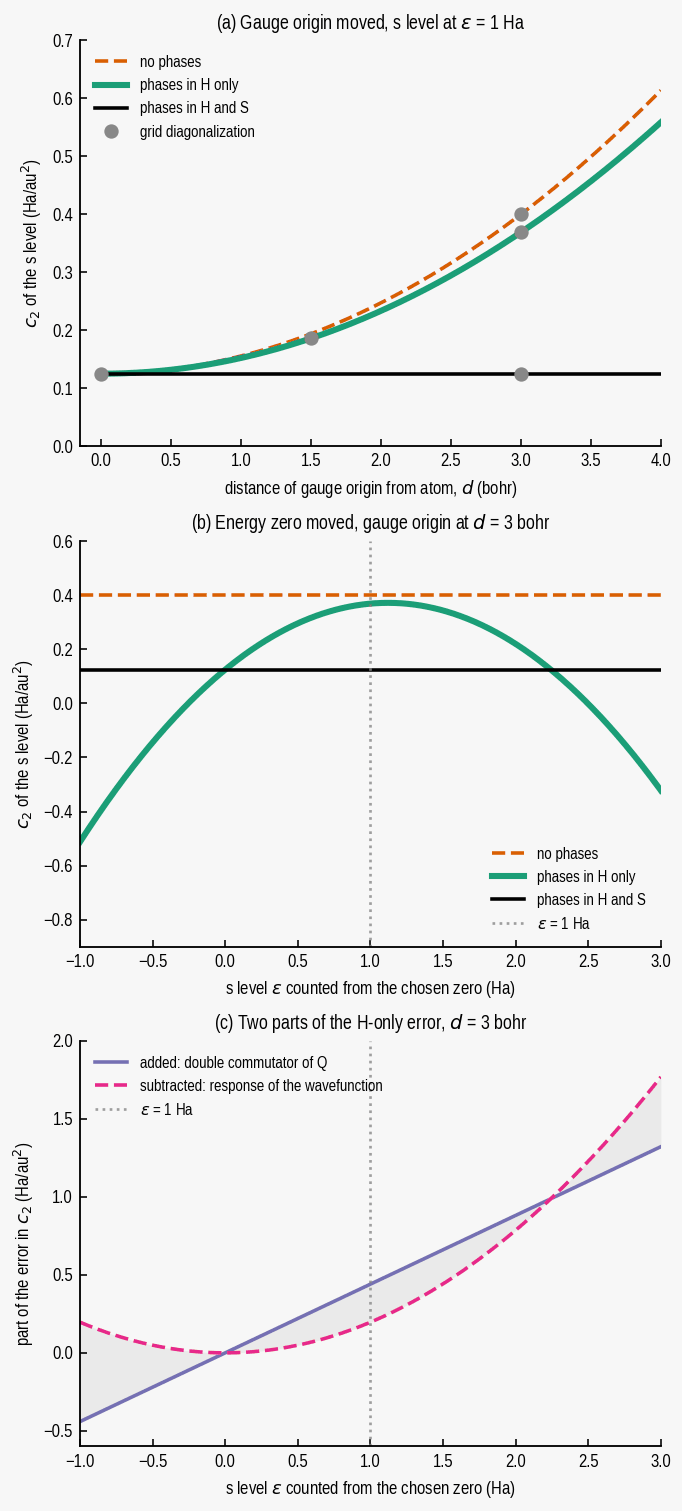

# Where to put the energy zero

**The need.** A program computes how an atomic level shifts in a magnetic field $B$, using an ultrasoft pseudopotential. Its equation is $H\psi=\varepsilon S\psi$, where the overlap $S$ restores the norm missing from the smoothed wavefunction. The program gives $H$ the phases required when the gauge origin is away from the atom, but $S$ can't be changed yet. You may choose the energy zero. With the origin 6 bohr from the atom, the coefficient $c_2$ of $B^2$ in the s level must be correct to 10%. Which zero do you choose, and how accurately must it be set?

The test case is a two-dimensional model atom with a harmonic potential, not a real element. Its correct $c_2$ is the black line, 0.125 Ha/au², so the tolerance is 0.0125 Ha/au².

## Two candidates

In panel (b), the teal curve meets the black line twice: at $\varepsilon=0$ and again on the right. It is equally steep at both crossings, so a small misplacement of the zero costs the same at either. Panel (c) separates them.

Below the left crossing, both parts of the error vanish. This has a general reason: $S$ enters the equation multiplied by $\varepsilon$, so its missing phases do no harm to a level at zero.

Below the right crossing, the parts are large and merely cancel. Read their common height. The error grows as the square of the distance $d$ (check this with the teal curve in panel (a), at 1.5 and 3 bohr), so at 6 bohr each part is four times that height. If a different projector changed just one part by 1%, $c_2$ would move by about three times the tolerance.

Choose $\varepsilon=0$.

## The margin at 6 bohr

Near $\varepsilon=0$ the magenta curve is flat, so the blue line alone sets the error. It rises by about 0.44 Ha/au² per Ha at 3 bohr, hence by $4\times0.44=1.76$ at 6 bohr. The allowed misplacement is

$$|\Delta\varepsilon|\approx\frac{0.0125}{1.76}\approx0.007\ \text{Ha}\approx0.19\ \text{eV}.$$

**Setting:** place the s level within 0.001 Ha of zero. The error in $c_2$ is then at most about 0.0018 Ha/au², or 1.4%, a sevenfold margin.

From the dotted line, this means a shift of $-1$ Ha. Apply it to the whole zero-field problem by adding $-S$ to $H$ before the phases are put in; shifting the local potential alone would change the atom.

The choice serves one level at a time, since a second level at another energy keeps its own error. Putting the phases into $S$ removes the restriction for all levels.